\section*{How far must a movable-waveguide coupler open for a given crosstalk?}

Two parallel guides form a switch. With the gap closed, light entering guide 1 leaves by guide 2. With the gap opened by a travel $\Delta g$, the light should stay in guide 1, and the fraction $X$ of the power that still leaves by guide 2 is the crosstalk. I want $\Delta g$ as a function of $X$.

\subsection*{Premises and conventions}

\begin{itemize}
\item The guides are identical, lossless, non-magnetic slabs in vacuum. Each carries one guided mode of the polarisation used here. The sidewalls are normal to $x$, the light travels along $z$, and nothing depends on $y$.
\item The electric field is parallel to the sidewalls: $E_y=\psi(x)\,e^{i(\beta z-\omega t)}$. The vacuum wavelength is $\lambda$, with $k_0=2\pi/\lambda$.
\item The guides couple over a length $L$ and nowhere else. The gap $g$ is uniform along $L$ and at rest while the light passes. Reflections are left out.
\item ``Closed'' means the smallest working gap $g_0>0$, not contact. I keep the leading order in $e^{-\gamma g}$, with $\gamma$ defined below, for all $g\ge g_0$.
\item $L$ is the shortest length that gives full transfer at $g_0$.
\end{itemize}

\subsection*{Step 1: the decay constant of the coupling}

I first want to know what sets the decay of the coupling with the gap. For this polarisation Maxwell's equations give
\begin{equation}
\psi''+\left[k_0^2n^2(x)-\beta^2\right]\psi=0 ,
\end{equation}
with $\psi$ and $\psi'$ continuous at the walls. An isolated guide has a mode with propagation constant $\beta=n_{\rm eff}k_0$. In vacuum $n=1$, so its field falls off as $e^{-\gamma d}$ at distance $d$ from the wall, where
\begin{equation}
\gamma=\sqrt{\beta^2-k_0^2}=\frac{2\pi}{\lambda}\sqrt{n_{\rm eff}^2-1}.
\end{equation}

I put $x=0$ at the middle of the gap, with guide 1 on the right. Let $\phi_1$ be the real mode of guide 1 alone, normalised by $\int\phi_1^2\,dx=1$, with value $A$ at its inner wall. The mode of guide 2 is the mirror image, $\phi_2(x)=\phi_1(-x)$. At the centre,
\begin{equation}
\phi_1(0)=A e^{-\gamma g/2},\qquad \phi_1'(0)=\gamma A e^{-\gamma g/2}.
\end{equation}

The pair is mirror-symmetric, so its modes are even or odd. To leading order they are
\begin{equation}
\psi_e=\frac{\phi_1+\phi_2}{\sqrt2},\qquad \psi_o=\frac{\phi_1-\phi_2}{\sqrt2}.
\end{equation}
Let their propagation constants be $\beta_e$ and $\beta_o$. I multiply the equation for $\psi_e$ by $\psi_o$, the equation for $\psi_o$ by $\psi_e$, and subtract:
\begin{equation}
\left(\psi_o\psi_e'-\psi_e\psi_o'\right)'=(\beta_e^2-\beta_o^2)\,\psi_e\psi_o .
\end{equation}
Now I integrate from $0$ to $\infty$. The fields vanish at infinity, and $\psi_o(0)=\psi_e'(0)=0$ by symmetry. What remains is
\begin{equation}
(\beta_e^2-\beta_o^2)\int_0^\infty\psi_e\psi_o\,dx=\psi_e(0)\,\psi_o'(0).
\end{equation}
The right side is $2\phi_1(0)\phi_1'(0)=2\gamma A^2e^{-\gamma g}$. The integral on the left is
\begin{equation}
\frac12\int_0^\infty(\phi_1^2-\phi_2^2)\,dx
=\frac12\left(1-\frac{A^2}{\gamma}e^{-\gamma g}\right),
\end{equation}
because the tail of $\phi_1$ on $x<0$ holds $A^2e^{-\gamma g}/(2\gamma)$ of its norm, and so does the tail of $\phi_2$ on $x>0$. To leading order the integral is $1/2$. With $\beta_e+\beta_o=2\beta$ at the same order, the coupling coefficient is
\begin{equation}
\kappa(g)\equiv\frac{\beta_e-\beta_o}{2}=\frac{\gamma A^2}{\beta}\,e^{-\gamma g}.
\end{equation}
The quantities $A$, $\beta$ and $\gamma$ belong to the isolated guide and do not depend on $g$. Therefore
\begin{equation}
\kappa(g_0+\Delta g)=\kappa_0e^{-\gamma\Delta g},\qquad \kappa_0=\kappa(g_0).
\end{equation}
The coupling thus decays with the constant of the field itself, not with that of the intensity, which would be $2\gamma$.

\subsection*{Step 2: power transfer at a fixed gap}

Light enters in guide 1, so at $z=0$ the field is $\phi_1=(\psi_e+\psi_o)/\sqrt2$. Each mode of the pair gathers its own phase. With $\bar\beta=(\beta_e+\beta_o)/2$, the amplitudes of $\phi_1$ and $\phi_2$ at $z=L$ are
\begin{align}
c_1&=\tfrac12\left(e^{i\beta_eL}+e^{i\beta_oL}\right)=e^{i\bar\beta L}\cos\kappa L,\\
c_2&=\tfrac12\left(e^{i\beta_eL}-e^{i\beta_oL}\right)=i\,e^{i\bar\beta L}\sin\kappa L .
\end{align}
At leading order I drop the overlap of $\phi_1$ and $\phi_2$, so $|c_1|^2$ and $|c_2|^2$ are the power fractions in the two guides. They add up to one, and the fraction in guide 2 is
\begin{equation}
X=\sin^2\kappa L .
\end{equation}

\subsection*{Step 3: fix the length at the closed gap}

Full transfer at $g_0$ requires $\sin^2\kappa_0L=1$, which means $\kappa_0L=(m+\tfrac12)\pi$ with $m=0,1,2,\dots$ The shortest length has $m=0$, so $\kappa_0L=\pi/2$. The length stays the same when the gap opens, and the crosstalk becomes
\begin{equation}
X=\sin^2\theta,\qquad \theta=\frac{\pi}{2}\,e^{-\gamma\Delta g}.
\end{equation}

\subsection*{Step 4: solve for the travel}

For $\Delta g\ge0$ the angle $\theta$ lies in $(0,\pi/2]$. There $\sin^2\theta$ increases with $\theta$, while $\theta$ decreases with $\Delta g$. Each $X$ in $(0,1]$ therefore belongs to one travel, and any larger travel gives less crosstalk. Since $\sin\theta$ is positive, $\theta=\arcsin\sqrt X$. Taking the logarithm gives
\begin{equation}
\boxed{\;\Delta g=\frac1\gamma\,\ln\!\left[\frac{\pi/2}{\arcsin\sqrt X}\right]\;}
\end{equation}
with the arcsine in radians. At $X=1$ this returns $\Delta g=0$, as the closed state demands.

\subsection*{What follows for the design}

\textbf{A simpler upper bound.} Since $\arcsin s\ge s$ for $0\le s\le1$,
\begin{equation}
\Delta g\le\Delta g_+=\frac1\gamma\left[\ln\frac{\pi}{2}+\frac12\ln\frac1X\right].
\end{equation}
A switch built with travel $\Delta g_+$ meets the crosstalk target. Each tenfold reduction of $X$ adds $\ln 10/(2\gamma)$ to this bound.

\textbf{Stopping short.} Differentiating $\ln X$ gives
\begin{equation}
\frac{d\ln X}{d\Delta g}=-2\gamma\,\theta\cot\theta .
\end{equation}
For $0<\theta<\pi/2$ we have $\tan\theta>\theta$, so $0<\theta\cot\theta<1$. If the actuator stops a distance $\delta\le\Delta g$ too early, the crosstalk therefore grows by a factor of at most $e^{2\gamma\delta}$.

\textbf{A longer coupler.} If $L$ belongs to $m\ge1$, the starting angle is $(2m+1)\pi/2$. The crosstalk then passes through further zeros and maxima as the gap opens. It stays at or below $X<1$ for all larger gaps once $\theta\le\arcsin\sqrt X$, which costs an extra travel $\ln(2m+1)/\gamma$. This is why I fixed the shortest length among the premises.

\subsection*{Numerical illustration}

I take a model pair of suspended gallium arsenide guides at $\lambda=$ 1300 nm, with an assumed effective index $n_{\rm eff}=$ 2.8 and an assumed closed gap $g_0=$ 200 nm. The target is $X=$ 0.001. The results belong to this model.

The decay length is $1/\gamma=$ 79.1 nm. At the closed gap the expansion parameter $e^{-\gamma g_0}$ is 0.080, and it falls further as the gap opens. The target angle is $\arcsin\sqrt X=$ 0.0316 rad, so
\begin{equation}
\gamma\,\Delta g=\ln\!\left[\frac{\pi/2}{\arcsin\sqrt X}\right]=\text{3.91} .
\end{equation}
The required travel is $\Delta g=$ 309 nm, which puts the open gap at 509 nm. The simpler bound $\Delta g_+$ exceeds this travel by 0.013 nm. Each further tenfold reduction of $X$ adds 91.1 nm to the bound.

The crosstalk $X$ is plotted against the travel $\Delta g$ for the shortest coupler, at $\lambda=$ 1300 nm and $n_{\rm eff}=$ 2.8, together with the straight line on which the travel equals the bound $\Delta g_+$. The full result starts out flat at $X=1$, then bends down and merges with the line well before it reaches the target at $\Delta g=$ 309 nm.

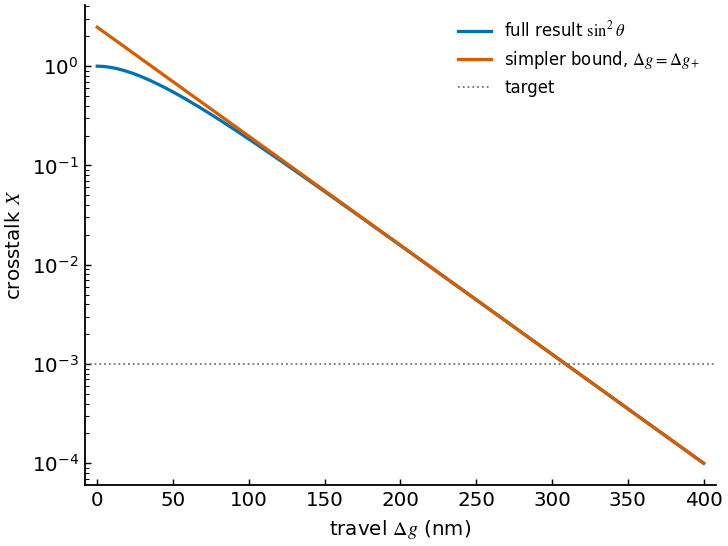

If the actuator stops 10 nm early, the crosstalk rises to 0.00129, a factor of 1.29 above the target. The limit $e^{2\gamma\delta}$ for this shortfall is 1.29.